Question: Can I check the Liberman–Pettifor pressure formula by hand?

For a neutral atomic sphere of radius S and volume Ω in the LDA, with the electrostatic potential zero at S, the formula reads, in Hartree units,

3PΩ = Σ_l ∫ dE N_l(E) S φ_l(S)² [(D_l − l)(D_l + l + 1)/2 + S²(E − ε_xc(S))].

N_l is the occupied density of states, φ_l the radial function normalised in the sphere, D_l = Sφ_l′(S)/φ_l(S), and ε_xc the exchange-correlation energy per electron. Is there a copper-like s–d example where this visibly equals −S dE_tot/dS? And why ε_xc rather than the potential v_xc?

Answer

Two levels show every term.

The model

Assume one s electron with D_s = −1 and ten d electrons with D_d = 0, spin-unpolarised, with kinetic operator −∇²/2. These boundary conditions stay fixed as S changes. Omit correlation, so that at density n, ε_x = −(3/4)(3n/π)^(1/3) and v_x = 4ε_x/3.

The ion potential v_ion is continuous and stays frozen. Outside the starting radius it is −11/r. Inside, it is chosen to make the self-consistent potential v_ion + v_H + v_x a constant V. The Hartree potential v_H cancels v_ion at S, so V = v_x(S).

The d electrons also feel a fixed well −(γ/(2a))δ(r − a), with a < S and γ chosen to put their level at V at the starting radius.

The s level

φ_s = √(2/S) sin(πr/(2S))/r,  E_s = V + π²/(8S²).

Hence S³φ_s(S)² = 2 and, at fixed V, −S ∂E_s/∂S = π²/(4S²).

The d level

At E_d = V the radial solutions are r² and r⁻³. Thus φ_d ∝ r² for r < a, and beyond a

φ_d = φ_d(S)[3(r/S)² + 2(S/r)³]/5.

With t = a/S, normalisation gives

w ≡ S³φ_d(S)² = 105t³/(8 + 25t³ − 18t⁵).

The well lowers rφ′/φ by γ across r = a, so the level lies at V when γ equals γ₀ = 10/(2 + 3t⁵). Since E_d is constant along this curve, at fixed γ

−S ∂E_d/∂S = (∂E_d/∂γ) S dγ₀/dS.

The Hellmann–Feynman theorem gives ∂E_d/∂γ = −aφ_d(a)²/2. Inserting φ_d(a) = φ_d(S)(2 + 3t⁵)/(5t³) and S dγ₀/dS = 150t⁵/(2 + 3t⁵)² yields

−S ∂E_d/∂S = −3w/S².

The total energy

Split E_tot into the orbitals' energy in the frozen potential (V plus the well) and the remainder ∫(v_ion − V)n d³r + E_H + E_x, which contains the Hartree and exchange energies.

To first order the first part changes as E_s + 10E_d. Self-consistency makes the remainder stationary against density changes inside the sphere. However, expansion adds a layer of 4πS²n(S) dS electrons, each contributing ε − V = −ε/3, where ε ≡ ε_x(S). Since 4πS³n(S) = 2 + 10w,

3PΩ = −S dE_tot/dS = π²/(4S²) − 30w/S² + (2 + 10w)ε/3.

Comparison

Put N_s = δ(E − E_s) and N_d = 10δ(E − E_d) into your formula:

s: (2/S²)[π²/8 + S²ε/3]

d: (10w/S²)[−3 + S²ε/3]

The sum matches term by term. The level shifts supply the bracket with E − V, and the added layer supplies V − ε. Together they leave E − ε, which answers your second question.

Numbers

Assume S = 2.7 bohr and a = 0.4 bohr. Then w = 0.0423 and ε = −0.158 hartree. The pressures in GPa are:

s: level shift 40.26, layer -12.53, sum 27.73

d: level shift -20.68, layer -2.65, sum -23.33

The s electron pushes outwards and the d electrons pull inwards, leaving P = 4.40 GPa. Using v_x in place of ε would drop the layer terms and give 19.58 GPa. Rebuilding the model with a = 0.423 bohr makes s and d cancel. These signs and sizes rest on the assumed boundary conditions and radii, so they belong to the model rather than to copper.

The pressure $P$ and its s and d parts are plotted against the well radius $a$ at $S$ = 2.7 bohr, with the model rebuilt for each $a$. The s push barely changes, while the d pull grows with the boundary weight $w$ and overcomes it beyond $a$ = 0.423 bohr. The curve with $v_x$ in place of $\varepsilon$ lacks the negative layer terms, so it lies too high throughout and crosses zero at a larger $a$.

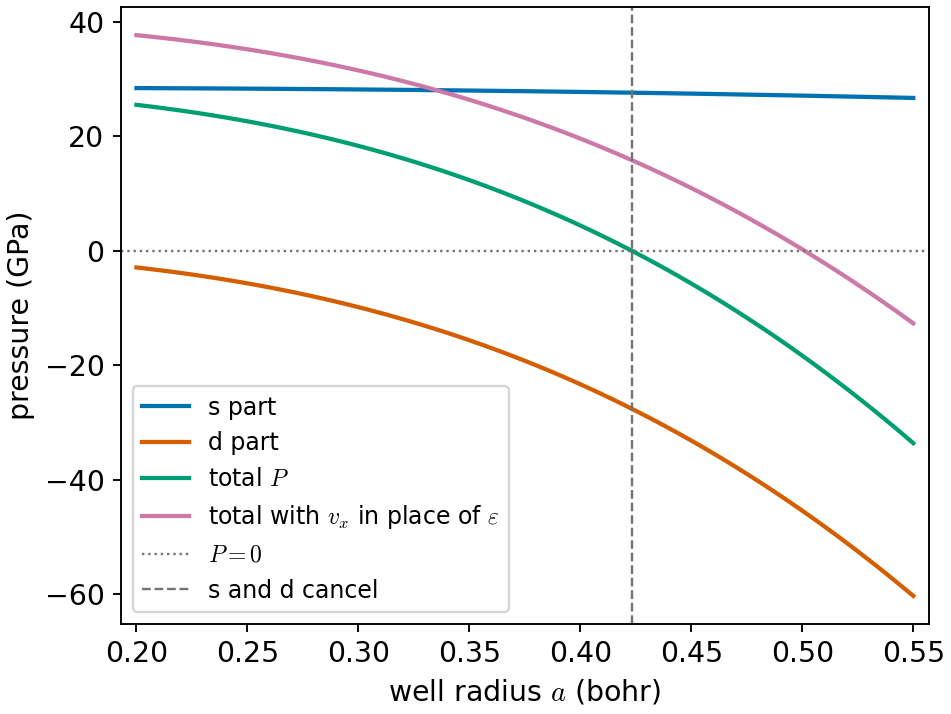

